# Reading zinc uptake and valve delay from penetration depths

## The problem

Diethylzinc, Zn(C₂H₅)₂, is dosed into straight cylindrical pores in anodic alumina as the metal half-cycle of ZnO atomic layer deposition. The pores have diameter $d$ = 80 nm and length 50 µm. They are open at one end and closed at the other. Each sample is fresh and receives one dose, after which the depth $x$ of the zinc edge is read on a cross-section.

During a dose the precursor pressure at the pore mouth is $P$ = 10 Pa, and gas and walls are at $T$ = 450 K. The molecular mass is $m$ = 123.5 amu. The valve is commanded open for a time $t$, but the pressure step reaches the pores after an unknown delay $t_0$ and ends with the command. The useful dose time is therefore $t-t_0$.

The following readings were made for this exercise and rounded as data are.

| Commanded time $t$ (s) | Zinc depth $x$ (µm) |
|---:|---:|
| 1 | 7.5 |
| 2 | 11.0 |
| 3 | 13.7 |
| 4 | 16.2 |
| 6 | 20.0 |
| 8 | 22.9 |

Each depth has an independent standard error $\sigma_x$ = 200 nm, rounding included. The times are taken as free of error. The standard errors of the shared quantities are $\sigma_P$ = 0.2 Pa, $\sigma_d$ = 2 nm and $\sigma_T$ = 5 K.

**Find** the uptake $K$, meaning the number of diethylzinc molecules held per area of saturated pore wall, and the delay $t_0$. Give both with standard errors. Then find the commanded time that brings the zinc edge to 40 µm.

## Step 1: Diffusivity of the pore

The model rests on these premises:

- Molecules collide with the wall and not with each other.
- A molecule that does not react leaves the wall diffusely, with a cosine distribution of directions and thermal speeds.
- Saturated wall takes up nothing more. Bare wall reacts so readily that the partly covered zone is short compared with $x$, and the gas density at the front is set to zero.
- The pore is long compared with its diameter, and the density at its mouth equals the chamber density $n_0=P/(kT)$.

For the first premise, take an assumed collision diameter $s$ = 0.8 nm. The mean free path $kT/(\sqrt2\,\pi s^2P)$ is then 218 µm, which is 2700 pore diameters.

Let $\alpha$ be the angle between a flight and the pore axis, and $\varphi$ the angle between its projection on the cross-section and the inward normal. The flight has length $d\cos\varphi/\sin\alpha$ and axial displacement $z=d\cos\varphi\cot\alpha$. The cosine law gives directions the weight $\sin\alpha\cos\varphi/\pi$ per solid angle $\sin\alpha\,d\alpha\,d\varphi$. Hence

$$\langle z^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi\int_0^\pi\cos^2\alpha\,d\alpha=\frac{2d^2}{3},$$

and the same weight gives a mean flight length $d$.

Molecules leaving the wall have a speed distribution proportional to $v^3e^{-mv^2/2kT}$. Their mean inverse speed is $1/\bar v$, with $\bar v=\sqrt{8kT/(\pi m)}$, so the mean flight time is $d/\bar v$. Successive axial displacements are independent and have zero mean, which gives

$$D=\frac{\langle z^2\rangle}{2\,d/\bar v}=\frac{d\,\bar v}{3}.$$

## Step 2: The exposure law

Behind the front the wall is saturated and consumes nothing. In quasi-steady flow the density falls linearly from $n_0$ at the mouth to zero at $x$. The molecules arriving at the front per unit time cover fresh wall:

$$\frac{\pi d^2}{4}\,\frac{D\,n_0}{x}=K\,\pi d\,\frac{dx}{dt}.$$

The impingement rate on a surface at the mouth is

$$F=\frac{n_0\bar v}{4}=\frac{P}{\sqrt{2\pi mkT}}.$$

Substituting $D=d\bar v/3$ and $n_0\bar v=4F$ gives $x\,\frac{dx}{dt}=\frac13\,\frac{Fd^2}{K}$. Integrating from $x=0$ at $t=t_0$ yields

$$\boxed{F\,(t-t_0)=\frac32\,K\left(\frac{x}{d}\right)^2}$$

Depth therefore grows as the square root of the useful exposure. For the data, the convenient form is

$$x^2=B\,(t-t_0),\qquad B=\frac23\,\frac{Fd^2}{K}.$$

A plot of $x^2$ against $t$ is a straight line. Its slope carries $K$, and its crossing with the time axis is $t_0$.

The delay matters even when $K$ alone is wanted. Using one reading and setting $t_0=0$ would return $2Fd^2t/(3x^2)$, which exceeds $K$ by the factor $t/(t-t_0)$.

## Step 3: Fit the line with the right weights

Write $q_i=x_i^2$. A small depth error $\delta x_i$ becomes $\delta q_i=2x_i\,\delta x_i$, so $q_i$ has standard error $2x_i\sigma_x$. Deep readings are less certain on the squared scale, and the least-squares weights are proportional to $w_i=1/x_i^2$. For $N=6$ readings define

$$W=\sum_i w_i,\qquad \bar t=\frac1W\sum_i w_it_i,\qquad \bar q=\frac1W\sum_i w_iq_i=\frac NW,$$

$$S=\sum_i w_i(t_i-\bar t)^2.$$

The weighted line passes through $(\bar t,\bar q)$. Because $w_iq_i=1$, its slope and time-axis crossing are

$$B=\frac1S\sum_i w_i(t_i-\bar t)\,q_i=\frac1S\sum_i(t_i-\bar t),\qquad t_0=\bar t-\frac{\bar q}{B}.$$

The table gives $\bar t$ = 2.42 s and $B$ = 67.7 µm²/s. The delay is $t_0$ = 0.18 s.

The conditions at the mouth give $F$ = 1.12 × 10⁵ nm⁻² s⁻¹. The uptake is then

$$K=\frac{2Fd^2}{3B},$$

which evaluates to 7.04 molecules per nm².

For the shortest dose, the factor $t/(t-t_0)$ from Step 2 is 1.22. This is the overestimate of $K$ that the fitted delay removes.

How does ignoring the delay change the slope from which $K$ is read? The squared depths are plotted against commanded time for $P$ = 10 Pa, $T$ = 450 K and $d$ = 80 nm, together with the weighted fit and a line from the origin through the shortest-dose reading. The fit follows all six readings and meets the time axis at $t_0$ = 0.18 s, whereas the line without a delay is less steep and passes below the five later readings.

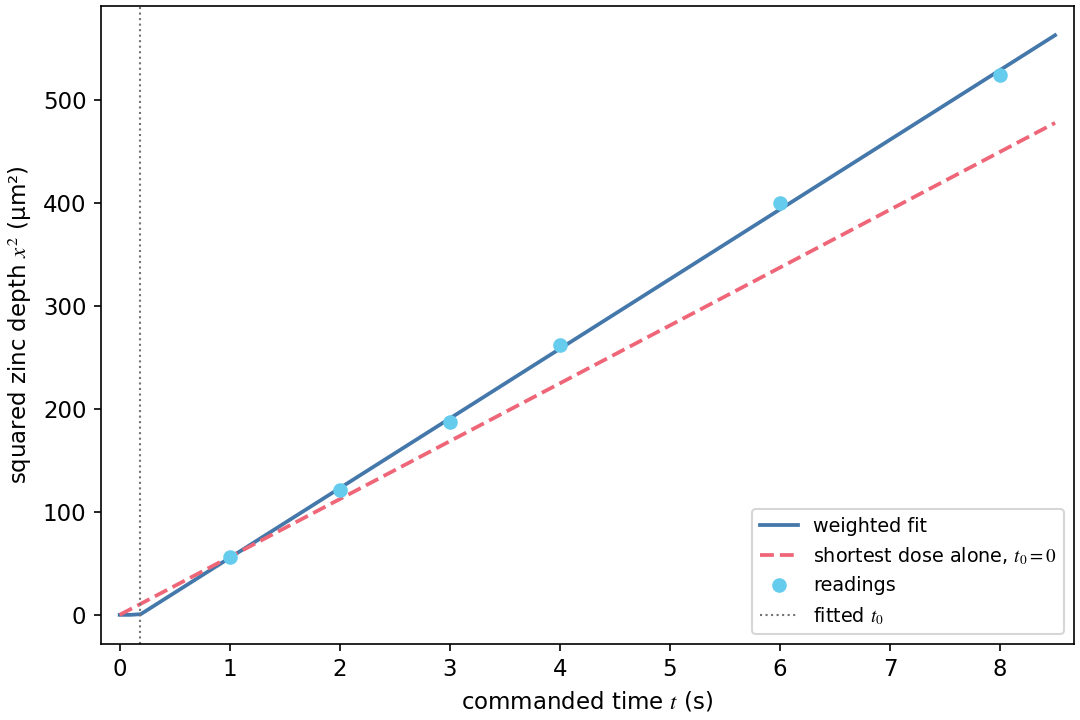

## Step 4: Carry the depth errors through

The weights themselves contain measured depths. A change of a weight multiplies the distance of its point from the line. That distance is already of first order in the errors, so the resulting change of the fit is of second order. To first order the weights can be held fixed:

$$\delta B=\frac1S\sum_i w_i(t_i-\bar t)\,\delta q_i,\qquad \delta\bar q=\frac1W\sum_i w_i\,\delta q_i.$$

The variance of $\delta q_i$ is $4\sigma_x^2/w_i$. Summing independent contributions gives

$$\sigma_B=\frac{2\sigma_x}{\sqrt S},\qquad \sigma_{\bar q}=\frac{2\sigma_x}{\sqrt W}.$$

The covariance of $B$ and $\bar q$ is proportional to $\sum_i w_i(t_i-\bar t)$, which is zero by the definition of $\bar t$.

The commanded time for a chosen depth $X$ is

$$t_X=t_0+\frac{X^2}{B}=\bar t+\frac{X^2-\bar q}{B}.$$

Its first-order change is $\delta t_X=-\delta\bar q/B-(t_X-\bar t)\,\delta B/B$. Since the two terms are uncorrelated,

$$\sigma_{t_X}=\frac{2\sigma_x}{B}\sqrt{\frac1W+\frac{(t_X-\bar t)^2}{S}}.$$

Setting $X=0$ turns $t_X$ into $t_0$, so the same formula gives the error of the delay.

The results are $\sigma_B$ = 1.1 µm²/s and $\sigma_{t_0}$ = 0.05 s. The fitted delay is more than three standard errors away from zero.

## Step 5: Add the shared errors to the uptake

The pressure, diameter and temperature are common to all readings. Their errors shift $K$ without bending the line. Since

$$K\propto\frac{P\,d^2}{B\,\sqrt T},$$

taking logarithms and differentiating gives

$$\frac{\delta K}{K}=\frac{\delta P}{P}+2\frac{\delta d}{d}-\frac12\frac{\delta T}{T}-\frac{\delta B}{B}.$$

For independent errors the variances add:

$$\left(\frac{\sigma_K}{K}\right)^2=\left(\frac{\sigma_P}{P}\right)^2+\left(\frac{2\sigma_d}{d}\right)^2+\left(\frac{\sigma_T}{2T}\right)^2+\left(\frac{\sigma_B}{B}\right)^2.$$

| Source | Contribution to $\sigma_K/K$ (%) |
|---|---:|
| Pressure | 2.0 |
| Pore diameter | 5.0 |
| Temperature | 0.56 |
| Depth readings, through $B$ | 1.6 |
| Combined | 5.6 |

The diameter contributes more than the other three sources combined in quadrature. Under these data, removing the diameter error would therefore reduce $\sigma_K$ more than removing the depth errors.

## Step 6: Test the fit and its premises

The fitted line returns these depths:

| $t$ (s) | Read $x$ (µm) | Fitted $x$ (µm) |
|---:|---:|---:|
| 1 | 7.5 | 7.45 |
| 2 | 11.0 | 11.10 |
| 3 | 13.7 | 13.82 |
| 4 | 16.2 | 16.08 |
| 6 | 20.0 | 19.85 |
| 8 | 22.9 | 23.01 |

The weighted sum of squared residuals,

$$\chi^2=\sum_i\frac{[q_i-B(t_i-t_0)]^2}{4x_i^2\sigma_x^2},$$

is 1.9. Its expected value for six readings and two fitted parameters is 4, so the scatter gives no reason to enlarge $\sigma_x$.

The quasi-steady step can also be checked with the inferred $K$. A linear density profile stores $(\pi d^2/4)(n_0x/2)$ molecules in the gas, while the wall holds $K\pi dx$. Their ratio is $\frac18\,\frac{n_0d}{K}$ = 2.3 × 10⁻⁶. The flow needed to fill the gas space is this fraction of the flow taken up by the wall.

## Step 7: Translate uptake into film and dose time

Each molecule taken up brings one zinc atom. Suppose that all of this zinc becomes ZnO in the following oxidant half-cycle, with the density of the wurtzite crystal. The hexagonal cell has volume $\sqrt3\,a^2c/2$ and contains two ZnO units, so the equivalent thickness per cycle is

$$h=K\,\frac{\sqrt3}{4}\,a^2c.$$

The compiled room-temperature lattice constants are $a$ = 3.25 Å and $c$ = 5.207 Å (arXiv:1206.3780). They give $h$ = 0.168 ± 0.009 nm, with the lattice constants treated as free of error.

For the zinc edge to reach 40 µm in these pores, the commanded time is $t_X$ = 23.8 ± 0.3 s. This prediction uses $B$ and $t_0$ directly. For the same pores, pressure and temperature, the calibration errors of $P$, $d$ and $T$ therefore do not enter it.

## Answer

- Uptake: $K$ = 7.04 ± 0.40 nm⁻².
- Delay: $t_0$ = 0.18 ± 0.05 s.
- Commanded time for 40 µm: 23.8 ± 0.3 s.

The intervals are one standard error and hold under the premises of Step 1.